\section*{Low-field laws of spin-valley relaxation}

\subsection*{Statement}

A quantum dot at a silicon--oxide interface (a SiMOS dot) holds three electrons in a shell of two valley orbitals. Two electrons pair in one orbital, and the third carries an unpaired valence spin. The shell contains two spin doublets, separated by the valley splitting $E_V$. A magnetic field $B$ splits each doublet by the Zeeman energy $E_Z=g\mu_B B$. Spin--orbit coupling connects the doublets with a spin-flip matrix element of modulus $\Delta$, and a fluctuating potential connects them with a spin-conserving matrix element $u$.

Under premises P1--P6 below, the potential flips the spin of the lower doublet with a matrix element that equals $Au$ up to a phase, where
\begin{equation}\label{eq:A}
A=\Delta\left(\frac{1}{E_V-E_Z}-\frac{1}{E_V+E_Z}\right)
=\frac{2\Delta E_Z}{E_V^2-E_Z^2}.
\end{equation}
The two terms belong to two mixing paths that are time reverses of each other. At temperature $T$ the relaxation rate is
\begin{equation}\label{eq:rate}
\frac{1}{T_1}=\frac{4\Delta^2E_Z^2}{(E_V^2-E_Z^2)^2}
\left(K_JE_Z+K_{\rm ph}E_Z^5\right)\coth\frac{E_Z}{2k_BT}.
\end{equation}
The constant $K_J$ describes ohmic Johnson noise, and $K_{\rm ph}$ describes acoustic phonons coupled by the deformation potential in the dipole approximation. They are independent of $B$ and $T$ and are given by \eqref{eq:KJ} and \eqref{eq:Kph}. At $T=0$ and to leading order in $E_Z/E_V$,
\begin{equation}\label{eq:laws}
\frac{1}{T_1}\simeq C_JB^3+C_{\rm ph}B^7,
\end{equation}
with
\begin{equation}\label{eq:C}
C_J=\frac{4\Delta^2K_J(g\mu_B)^3}{E_V^4},\qquad
C_{\rm ph}=\frac{4\Delta^2K_{\rm ph}(g\mu_B)^7}{E_V^4}.
\end{equation}
In each law two powers of $B$ come from the partial cancellation in \eqref{eq:A}. The remaining power, one for Johnson noise and five for phonons, comes from the spectrum of the bath.

\subsection*{Premises and conventions}

SI units are used, and the electron charge is $-e$. The spin axis $z$ points along the magnetic field, and $\boldsymbol\sigma$ is the vector of Pauli matrices. The unit normal of the interface is $\hat{\mathbf n}$.

\begin{description}
\item[P1. Shell.] The three electrons are restricted to the four spin-orbitals formed from two orthonormal orbitals $\varphi_a$ and $\varphi_b$. These are combinations of the two conduction valleys that lie along $\pm\hat{\mathbf n}$. The spin-independent Hamiltonian, Coulomb repulsion included, is invariant under time reversal. The shell is closed under complex conjugation, so the orbitals can be chosen real, and they are so chosen.

\item[P2. Magnetic field.] The field acts through the Zeeman term alone, $\tfrac12E_Z\sigma_z$ for each electron, with the same $g>0$ in both orbitals. The orbitals and $E_V$ do not depend on it, and $0<E_Z<E_V$.

\item[P3. Spin--orbit coupling.] Each electron has a coupling $h_{\rm so}=\boldsymbol\Lambda\cdot\boldsymbol\sigma$, where the components of $\boldsymbol\Lambda$ are Hermitian orbital operators. The coupling is independent of the field and invariant under time reversal. Its matrix elements are small compared with $E_V-E_Z$, and the spin-flip amplitude is taken to first order in them.

\item[P4. Baths.] Each electron feels a spin-independent potential energy $U(\mathbf r)$, a Hermitian bath operator of zero mean. It is the sum of a phonon part and a circuit part, which are independent and in equilibrium at temperature $T$. The coupling is weak and is treated by Fermi's golden rule. The time $T_1$ refers to direct transitions between the two lowest levels, with one quantum emitted or absorbed. Real transitions through the upper doublet are left out; at $T=0$ the baths cannot supply the energy for them.

\item[P5. Phonons.] The lattice is an unbounded isotropic elastic continuum of mass density $\rho$, with longitudinal and transverse sound speeds $v_L$ and $v_T$. A displacement field $\mathbf w(\mathbf r)$ produces the same potential in both valleys,
\begin{equation}\label{eq:def}
U_{\rm ph}=\Xi_d\,\nabla\cdot\mathbf w
+\Xi_u\,(\hat{\mathbf n}\cdot\nabla)(\hat{\mathbf n}\cdot\mathbf w),
\end{equation}
where $\Xi_d$ and $\Xi_u$ are the dilatation and uniaxial deformation potentials. The wavelength of phonons of energy $E_Z$ is long compared with the dot, and $e^{i\mathbf q\cdot\mathbf r}$ is replaced by $1+i\mathbf q\cdot\mathbf r$ in matrix elements (dipole approximation).

\item[P6. Circuit.] A source whose impedance is a frequency-independent resistance $R$ applies its noise voltage $V(t)$ to a gate. Across the dot this gives a uniform electric field $V(t)\,\hat{\mathbf f}/\ell$, with a fixed direction $\hat{\mathbf f}$ and a fixed effective length $\ell$.
\end{description}

\subsection*{Proof}

\subsubsection*{Step 1. The two doublets}

A three-electron state of the shell is the filled shell with one electron removed, so there are four such states. The spin-independent Hamiltonian acts on the orbital label of the missing electron as a real symmetric $2\times2$ matrix, by P1. A real rotation of the two orbitals diagonalises this matrix and keeps the orbitals real. From here on $\varphi_a$ and $\varphi_b$ are the rotated orbitals, named so that the state with $\varphi_a$ doubly occupied has the lower energy. The difference of the two eigenvalues defines $E_V$, which therefore includes the Coulomb energy within the shell.

Let $c^\dagger_{ms}$ create an electron in orbital $m=a,b$ with spin $s=\uparrow,\downarrow$, and let $P^\dagger_m=c^\dagger_{m\uparrow}c^\dagger_{m\downarrow}$ create a pair. The lower and upper doublets are
\begin{equation}\label{eq:states}
|1,s\rangle=P_a^\dagger c^\dagger_{bs}|0\rangle,\qquad
|2,s\rangle=-c^\dagger_{as}P_b^\dagger|0\rangle ,
\end{equation}
where the minus sign is a phase convention. A pair has zero spin, so the Zeeman energy of either doublet is $\pm E_Z/2$ according to the spin of the unpaired electron.

\subsubsection*{Step 2. Matrix elements allowed by time reversal}

For one electron, time reversal is $\Theta=i\sigma_y\mathcal K$, with $\mathcal K$ complex conjugation. It reverses $\boldsymbol\sigma$, so the invariance of $h_{\rm so}$ requires $\mathcal K\boldsymbol\Lambda\mathcal K=-\boldsymbol\Lambda$. In a real basis each component of $\boldsymbol\Lambda$ is then an imaginary Hermitian matrix, hence antisymmetric. Its diagonal elements vanish, and
\begin{equation}\label{eq:lambda}
\langle\varphi_a|\boldsymbol\Lambda|\varphi_b\rangle=i\boldsymbol\lambda
\end{equation}
with a real vector $\boldsymbol\lambda$. The potential, being a function of position taken between real orbitals, has a symmetric matrix:
\begin{equation}\label{eq:u}
U_{ab}=U_{ba}=\int\varphi_a(\mathbf r)\,U(\mathbf r)\,\varphi_b(\mathbf r)\,d^3r\equiv u .
\end{equation}
Thus $u$ is a Hermitian bath operator. For the same reason the intervalley dipole length
\begin{equation}\label{eq:d}
\mathbf d=\int\varphi_a(\mathbf r)\,\mathbf r\,\varphi_b(\mathbf r)\,d^3r
\end{equation}
is a real vector. It is a parameter of the dot and is taken to be nonzero.

These one-electron elements now have to be carried over to the states \eqref{eq:states}. The part of $U+h_{\rm so}$ that moves an electron from $\varphi_b$ to $\varphi_a$ is $\sum_{tt'}O_{tt'}c^\dagger_{at}c_{bt'}$, with the spin matrix $O=u+i\boldsymbol\lambda\cdot\boldsymbol\sigma$. Let $\epsilon=i\sigma_y$, so that $\epsilon_{\uparrow\downarrow}=-\epsilon_{\downarrow\uparrow}=1$. The anticommutation rules give $c^\dagger_{at}c^\dagger_{as'}=\epsilon_{ts'}P_a^\dagger$ and $c_{bt'}P_b^\dagger|0\rangle=\sum_s\epsilon_{t's}c^\dagger_{bs}|0\rangle$. Moving $c_{bt'}$ past $c^\dagger_{as'}$ cancels the minus sign in \eqref{eq:states}, and therefore
\begin{equation}
c^\dagger_{at}c_{bt'}|2,s'\rangle=\sum_s\epsilon_{ts'}\,\epsilon_{t's}\,|1,s\rangle .
\end{equation}
After multiplication by $O_{tt'}$ and summation over $t$ and $t'$, the block of elements between $\langle1,s|$ and $|2,s'\rangle$ is
\begin{equation}\label{eq:block}
\epsilon^{\mathsf T}O^{\mathsf T}\epsilon
=\sigma_yO^{\mathsf T}\sigma_y
=u-i\boldsymbol\lambda\cdot\boldsymbol\sigma ,
\end{equation}
where $\sigma_y\boldsymbol\sigma^{\mathsf T}\sigma_y=-\boldsymbol\sigma$ has been used. Within a doublet the spin--orbit coupling has no matrix elements, because the diagonal elements of $\boldsymbol\Lambda$ vanish. The potential there takes the spin-independent values $U_1=2U_{aa}+U_{bb}$ and $U_2=U_{aa}+2U_{bb}$.

Introduce Pauli matrices $\boldsymbol\tau$ for the doublet index, with $\tau_z=+1$ on doublet 1, and let $\boldsymbol\sigma$ now act on the label $s$. Apart from a constant, the Hamiltonian of the dot and its coupling to the baths are
\begin{equation}\label{eq:H}
H=-\tfrac12E_V\tau_z+\tfrac12E_Z\sigma_z+\tau_y\,\boldsymbol\lambda\cdot\boldsymbol\sigma ,
\end{equation}
\begin{equation}\label{eq:Hint}
H_U=U_1\frac{1+\tau_z}{2}+U_2\frac{1-\tau_z}{2}+u\,\tau_x .
\end{equation}

\subsubsection*{Step 3. The two mixing paths}

Write $\lambda_\pm=\lambda_x\pm i\lambda_y$ and define $\Delta=|\lambda_+|$. By \eqref{eq:H} the spin-flip elements are
\begin{equation}
\langle2,\downarrow|H|1,\uparrow\rangle=i\lambda_+,\qquad
\langle2,\uparrow|H|1,\downarrow\rangle=i\lambda_- .
\end{equation}
Time reversal exchanges the first pair of states with the second. The first pair is separated in energy by $E_V-E_Z$ and the second by $E_V+E_Z$. The spin-conserving elements $\pm i\lambda_z$ connect states separated by $E_V$. First-order perturbation theory, allowed by P3, gives the two lowest states as
\begin{equation}\label{eq:up}
|\Uparrow\rangle=|1,\uparrow\rangle
-\frac{i\lambda_+}{E_V-E_Z}|2,\downarrow\rangle
-\frac{i\lambda_z}{E_V}|2,\uparrow\rangle ,
\end{equation}
\begin{equation}\label{eq:down}
|\Downarrow\rangle=|1,\downarrow\rangle
-\frac{i\lambda_-}{E_V+E_Z}|2,\uparrow\rangle
+\frac{i\lambda_z}{E_V}|2,\downarrow\rangle .
\end{equation}
Their energies have no first-order shift, so their splitting is $E_Z$ to this order.

Now take the element of \eqref{eq:Hint} between these states. At zeroth order it vanishes, since $H_U$ conserves spin. A first-order term joins the unperturbed part of one state, which lies in doublet 1, to the correction of the other, which lies in doublet 2. The terms in $U_1$ and $U_2$ do not connect the doublets and so drop out. The corrections in $\lambda_z$ drop out as well, because each has the spin opposite to that of the unperturbed state it would have to meet. Two terms remain, and with $(-i\lambda_-)^*=i\lambda_+$ they give
\begin{equation}\label{eq:M}
\langle\Downarrow|H_U|\Uparrow\rangle
=-\frac{i\lambda_+u}{E_V-E_Z}+\frac{i\lambda_+u}{E_V+E_Z}
=-i\lambda_+u\,\frac{2E_Z}{E_V^2-E_Z^2}.
\end{equation}
In the first term the spin--orbit coupling takes $|1,\uparrow\rangle$ to $|2,\downarrow\rangle$, and the potential returns the dot to doublet 1. In the second the potential takes $|1,\uparrow\rangle$ to $|2,\uparrow\rangle$, and the spin--orbit coupling returns the dot with its spin flipped. Equation \eqref{eq:M} proves \eqref{eq:A}.

The vanishing of this element at zero field holds to all orders in $\boldsymbol\lambda$. For three electrons $\Theta$ is antiunitary with $\Theta^2=-1$, and at $B=0$ the lowest level is a Kramers pair $\psi$, $\Theta\psi$. For any real configuration of the potential, $H_U$ is Hermitian and commutes with $\Theta$. Hence
\begin{equation}
\langle\Theta\psi|H_U\psi\rangle
=\langle\Theta H_U\psi|\Theta^2\psi\rangle
=-\langle H_U\Theta\psi|\psi\rangle
=-\langle\Theta\psi|H_U\psi\rangle ,
\end{equation}
and the element is zero.

\subsubsection*{Step 4. From the amplitude to the rate}

Define the two-sided, unsymmetrised spectrum of a bath operator $X$ by
\begin{equation}\label{eq:S}
S_X(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\langle X(t)X(0)\rangle\,dt .
\end{equation}
Positive frequencies describe energy taken up by the bath. With $\omega_Z=E_Z/\hbar$, the golden rule applied to \eqref{eq:M} gives the downward and upward rates
\begin{equation}\label{eq:golden}
\Gamma_\downarrow=\frac{A^2}{\hbar^2}S_u(\omega_Z),\qquad
\Gamma_\uparrow=\frac{A^2}{\hbar^2}S_u(-\omega_Z).
\end{equation}
The population $p$ of $|\Uparrow\rangle$ obeys $\dot p=-\Gamma_\downarrow p+\Gamma_\uparrow(1-p)$. It therefore approaches equilibrium at the rate $1/T_1=\Gamma_\downarrow+\Gamma_\uparrow$.

Steps 5 and 6 show that each bath has, for $E>0$, a spectrum of the form
\begin{equation}\label{eq:form}
S_u(E/\hbar)=\hbar^2\gamma(E)\,[N(E)+1],\qquad
S_u(-E/\hbar)=\hbar^2\gamma(E)\,N(E).
\end{equation}
Here $N(E)=1/(e^{E/k_BT}-1)$ is the Bose function, and the rate $\gamma(E)$ does not depend on temperature. The two baths are independent and have zero mean, so their cross correlations vanish and their spectra add. Since $2N(E)+1=\coth(E/2k_BT)$,
\begin{equation}\label{eq:master}
\frac1{T_1}=A^2\,[\gamma_J(E_Z)+\gamma_{\rm ph}(E_Z)]\coth\frac{E_Z}{2k_BT}.
\end{equation}

\subsubsection*{Step 5. Deformation phonons}

In a normalisation volume $\mathcal V$ the displacement field is
\begin{equation}
\mathbf w(\mathbf r)=\sum_{\mathbf qj}\sqrt{\frac{\hbar}{2\rho\mathcal Vv_jq}}\;
\mathbf e_{\mathbf qj}\left(b_{\mathbf qj}e^{i\mathbf q\cdot\mathbf r}
+b^\dagger_{\mathbf qj}e^{-i\mathbf q\cdot\mathbf r}\right),
\end{equation}
where $b_{\mathbf qj}$ annihilates a phonon of branch $j$, frequency $v_jq$ and real unit polarisation $\mathbf e_{\mathbf qj}$. In \eqref{eq:def} the gradient turns the polarisation vector of the term in $b_{\mathbf qj}$ into the factor $iqD_j$, with
\begin{equation}
D_j=\Xi_d\,(\mathbf e_{\mathbf qj}\cdot\hat{\mathbf q})
+\Xi_u\,(\mathbf e_{\mathbf qj}\cdot\hat{\mathbf n})(\hat{\mathbf q}\cdot\hat{\mathbf n}).
\end{equation}
Let $\theta$ be the angle between $\mathbf q$ and $\hat{\mathbf n}$. The longitudinal mode and the transverse mode polarised in the plane of $\mathbf q$ and $\hat{\mathbf n}$, towards increasing $\theta$, have
\begin{equation}\label{eq:D}
D_L=\Xi_d+\Xi_u\cos^2\theta,\qquad D_T=-\Xi_u\sin\theta\cos\theta .
\end{equation}
The other transverse mode is perpendicular to both $\mathbf q$ and $\hat{\mathbf n}$ and does not couple.

Because the orbitals are orthogonal, the constant in $1+i\mathbf q\cdot\mathbf r$ contributes nothing to \eqref{eq:u}, and the linear term gives $i\mathbf q\cdot\mathbf d$. Thus $u=\sum_{\mathbf qj}\kappa_{\mathbf qj}(b_{\mathbf qj}+b^\dagger_{\mathbf qj})$, with real coefficients that satisfy
\begin{equation}\label{eq:kappa}
\kappa_{\mathbf qj}^2=\frac{\hbar\,q^3}{2\rho\mathcal Vv_j}\,D_j^2\,(\hat{\mathbf q}\cdot\mathbf d)^2 .
\end{equation}
The thermal averages $\langle bb^\dagger\rangle=N+1$ and $\langle b^\dagger b\rangle=N$, inserted in \eqref{eq:S}, produce the form \eqref{eq:form} with
\begin{equation}
\gamma_{\rm ph}(E)=\frac{2\pi}{\hbar}\sum_{\mathbf qj}\kappa_{\mathbf qj}^2\,\delta(E-\hbar v_jq).
\end{equation}
Replace the sum over $\mathbf q$ by $\mathcal V(2\pi)^{-3}\int q^2\,dq\,d\Omega$, and let $W_j$ be the average of $D_j^2(\hat{\mathbf q}\cdot\mathbf d)^2$ over directions. The angular integral is $4\pi W_j$. The radial integral is
\begin{equation}
\int_0^\infty q^5\,\delta(E-\hbar v_jq)\,dq=\frac{E^5}{(\hbar v_j)^6}.
\end{equation}
The factors in front of it combine to $W_j/(2\pi\rho v_j)$, so that
\begin{equation}\label{eq:Kph}
\gamma_{\rm ph}(E)=K_{\rm ph}E^5,\qquad
K_{\rm ph}=\frac{1}{2\pi\rho\hbar^6}\left(\frac{W_L}{v_L^7}+\frac{W_T}{v_T^7}\right).
\end{equation}
Of the five powers of $E$, two come from the density of modes, one from the squared strain of a single phonon and two from the squared dipole element.

To evaluate $W_j$, split $\mathbf d$ into a component $d_n$ along the normal and a part of length $d_\parallel$ in the interface plane. Put $\mu=\cos\theta$. The azimuthal average of $(\hat{\mathbf q}\cdot\mathbf d)^2$ is $\tfrac12d_\parallel^2(1-\mu^2)+d_n^2\mu^2$, since the cross term averages to zero. What remains is a polynomial in $\mu^2$, and the average of $\mu^{2k}$ is $1/(2k+1)$. With \eqref{eq:D} this gives
\begin{equation}\label{eq:WL}
W_L=d_\parallel^2\left(\frac{\Xi_d^2}{3}+\frac{2\Xi_d\Xi_u}{15}+\frac{\Xi_u^2}{35}\right)
+d_n^2\left(\frac{\Xi_d^2}{3}+\frac{2\Xi_d\Xi_u}{5}+\frac{\Xi_u^2}{7}\right),
\end{equation}
\begin{equation}\label{eq:WT}
W_T=\Xi_u^2\left(\frac{4}{105}\,d_\parallel^2+\frac{2}{35}\,d_n^2\right).
\end{equation}

\subsubsection*{Step 6. Ohmic Johnson noise}

By P6 the potential energy of an electron is $eV\,\hat{\mathbf f}\cdot\mathbf r/\ell$ plus a term independent of position, which drops out of \eqref{eq:u} by orthogonality. Hence $u=ed_fV/\ell$, with $d_f=\hat{\mathbf f}\cdot\mathbf d$. For a resistance in thermal equilibrium, the quantum Nyquist theorem in the convention \eqref{eq:S} reads
\begin{equation}\label{eq:nyquist}
S_V(\omega)=\frac{2R\hbar\omega}{1-e^{-\hbar\omega/k_BT}}
\end{equation}
for both signs of $\omega$; its zero-frequency limit is $2Rk_BT$. At $\omega=E/\hbar$ it equals $2RE\,[N(E)+1]$, and at $\omega=-E/\hbar$ it equals $2RE\,N(E)$. Multiplication by $(ed_f/\ell)^2$ gives the form \eqref{eq:form} with
\begin{equation}\label{eq:KJ}
\gamma_J(E)=K_JE,\qquad K_J=\frac{2Re^2d_f^2}{\hbar^2\ell^2}.
\end{equation}

\subsubsection*{Step 7. The low-field limit}

Substitution of \eqref{eq:A}, \eqref{eq:Kph} and \eqref{eq:KJ} into \eqref{eq:master} proves \eqref{eq:rate}. At $T=0$ the hyperbolic cotangent equals one. With $x=E_Z/E_V$ and the coefficients \eqref{eq:C}, the rate is then
\begin{equation}\label{eq:zeroT}
\frac1{T_1}=\frac{C_JB^3+C_{\rm ph}B^7}{(1-x^2)^2}.
\end{equation}
The denominator tends to one for $x\ll1$, which proves \eqref{eq:laws}. The low-field form is smaller than \eqref{eq:zeroT} by the factor $(1-x^2)^2$.

\subsection*{Consequences}

\paragraph{Crossover.} When both baths couple, their contributions to \eqref{eq:rate} are equal at the field
\begin{equation}\label{eq:cross}
B_\times=\frac{1}{g\mu_B}\left(\frac{K_J}{K_{\rm ph}}\right)^{1/4},
\end{equation}
provided that this field lies in the range allowed by P2 and P3. The amplitude and the thermal factor are common to both baths, so $B_\times$ does not depend on $\Delta$, $E_V$ or $T$. Let $B_V=E_V/g\mu_B$. At $T=0$ the total rate follows $B^3$ for fields far below both $B_\times$ and $B_V$, and it follows $B^7$ for $B_\times\ll B\ll B_V$.

\paragraph{Local exponent.} The phonon share of the rate is $\eta=B^4/(B^4+B_\times^4)$. With $y=E_Z/2k_BT$, logarithmic differentiation of \eqref{eq:rate} gives
\begin{equation}\label{eq:nu}
\nu\equiv\frac{d\ln(1/T_1)}{d\ln B}
=3+4\eta+\frac{4x^2}{1-x^2}-\frac{2y}{\sinh2y}.
\end{equation}
The last term vanishes at $T=0$ and tends to $-1$ for $y\ll1$. When $E_Z$ is small compared with both $k_BT$ and $E_V$, the direct rate becomes
\begin{equation}
\frac1{T_1}\simeq\frac{8\Delta^2k_BT}{E_V^4}\left(K_JE_Z^2+K_{\rm ph}E_Z^6\right),
\end{equation}
so the two laws turn into $TB^2$ and $TB^6$.

\paragraph{Role of the second path.} The first term of \eqref{eq:A} taken alone tends to the constant $\Delta/E_V$ at low field and would give the zero-temperature laws $B$ and $B^5$. It would overstate the rate by the factor
\begin{equation}\label{eq:single}
\frac{\Delta^2}{(E_V-E_Z)^2A^2}=\left(\frac{1+x}{2x}\right)^2 ,
\end{equation}
which grows without bound as $B\to0$.

\subsection*{Numerical illustration}

Consider a model three-electron SiMOS dot at $T=0$. All of the following parameters are assumed, and the results are those of the model.

The dot has $g=2$, $E_V=0.4$~meV and $\Delta=0.0005$~meV, with $\boldsymbol\lambda$ perpendicular to the magnetic field. Its dipole lies in the interface plane and along the noise field, with $d_\parallel=d_f=2$~nm and $d_n=0$. The lattice has $\rho=2300$~kg/m$^3$, $v_L=9000$~m/s, $v_T=5000$~m/s, $\Xi_d=5$~eV and $\Xi_u=9$~eV. The circuit has $R=50~\Omega$ and $\ell=500$~nm.

Equations \eqref{eq:Kph}--\eqref{eq:WT} and \eqref{eq:KJ}, inserted in \eqref{eq:C}, give
\begin{equation}
C_J=0.0359\ \mathrm{s^{-1}\,T^{-3}},\qquad
C_{\rm ph}=0.255\ \mathrm{s^{-1}\,T^{-7}} .
\end{equation}
The crossover field \eqref{eq:cross} is $B_\times=0.612$~T, below $B_V=3.46$~T. The table lists $T_1$ from \eqref{eq:zeroT} and from the low-field form \eqref{eq:laws}, together with the phonon share and the local exponent \eqref{eq:nu}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $x$ & $T_1$ (s), Eq.~\eqref{eq:zeroT} & $T_1$ (s), Eq.~\eqref{eq:laws} & $\eta$ & $\nu$\\
\hline
$0.2$ & $0.0579$ & $3420$ & $3450$ & $0.0113$ & $3.06$\\
$0.6$ & $0.174$ & $63.2$ & $67.2$ & $0.480$ & $5.04$\\
$1.0$ & $0.289$ & $2.88$ & $3.44$ & $0.877$ & $6.87$\\
\hline
\end{tabular}
\end{center}

At the highest field the expansion parameter of P3 is $\Delta/(E_V-E_Z)=0.00176$. Equation \eqref{eq:A} gives $A=7.897 \times 10^{-4}$ there, and the modulus of the element of $\tau_x$ between the two lowest numerical eigenvectors of \eqref{eq:H} is $7.897 \times 10^{-4}$. The shortest phonon wavelength emitted at the tabulated fields is $2\pi\hbar v_T/E_Z=179$~nm, and P5 takes the dot to be small compared with this length.

At $0.2$~T Johnson noise supplies most of the rate, and the exponent is $3.06$. By \eqref{eq:single}, omitting the second path would overstate the rate at this field by a factor of $83.5$. At $1.0$~T phonons supply most of the rate, and the exponent has risen to $6.87$, of which $0.366$ comes from the denominator of \eqref{eq:zeroT}.

The low-field limit of Step 7 is shown in the figure, which compares the rate \eqref{eq:zeroT} with the two terms of \eqref{eq:laws} for the same model dot, with $T=0$, $E_V=0.4$~meV and $\Delta=0.0005$~meV. The rate follows $C_JB^3$ at low field, bends towards $C_{\rm ph}B^7$ around $B_\times=0.612$~T, and stays above that law at the highest fields, where the factor $(1-x^2)^{-2}$ grows. The first mixing path taken alone gives the uppermost curve, which exceeds the full rate by the factor \eqref{eq:single} and falls only linearly with $B$ at low field.

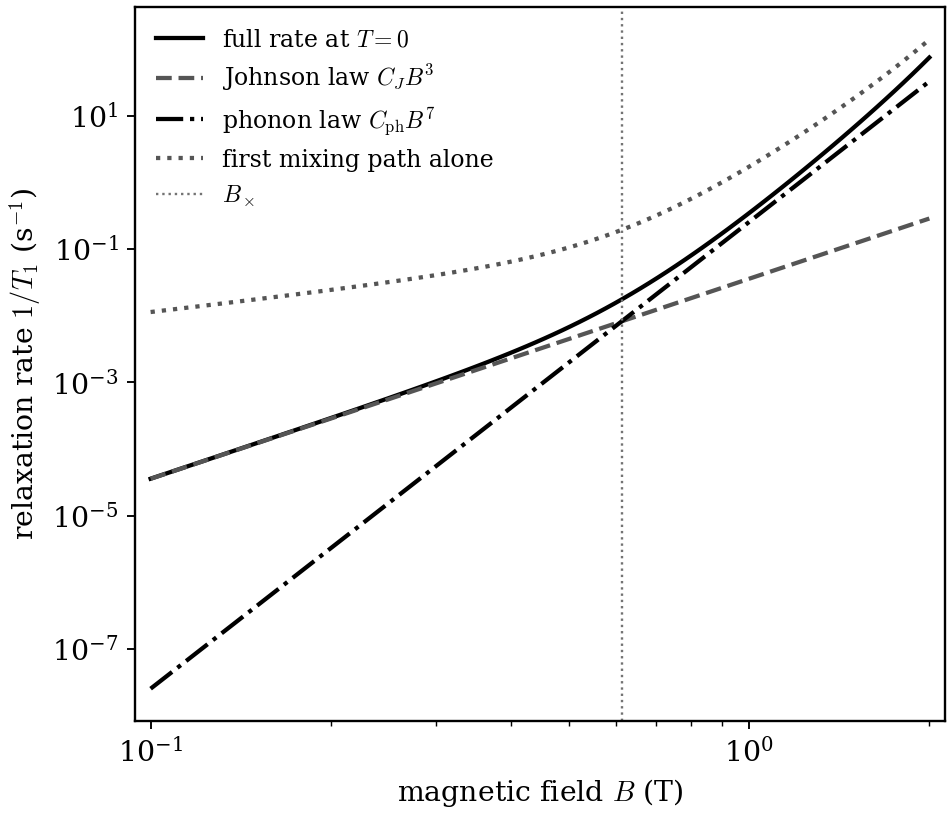

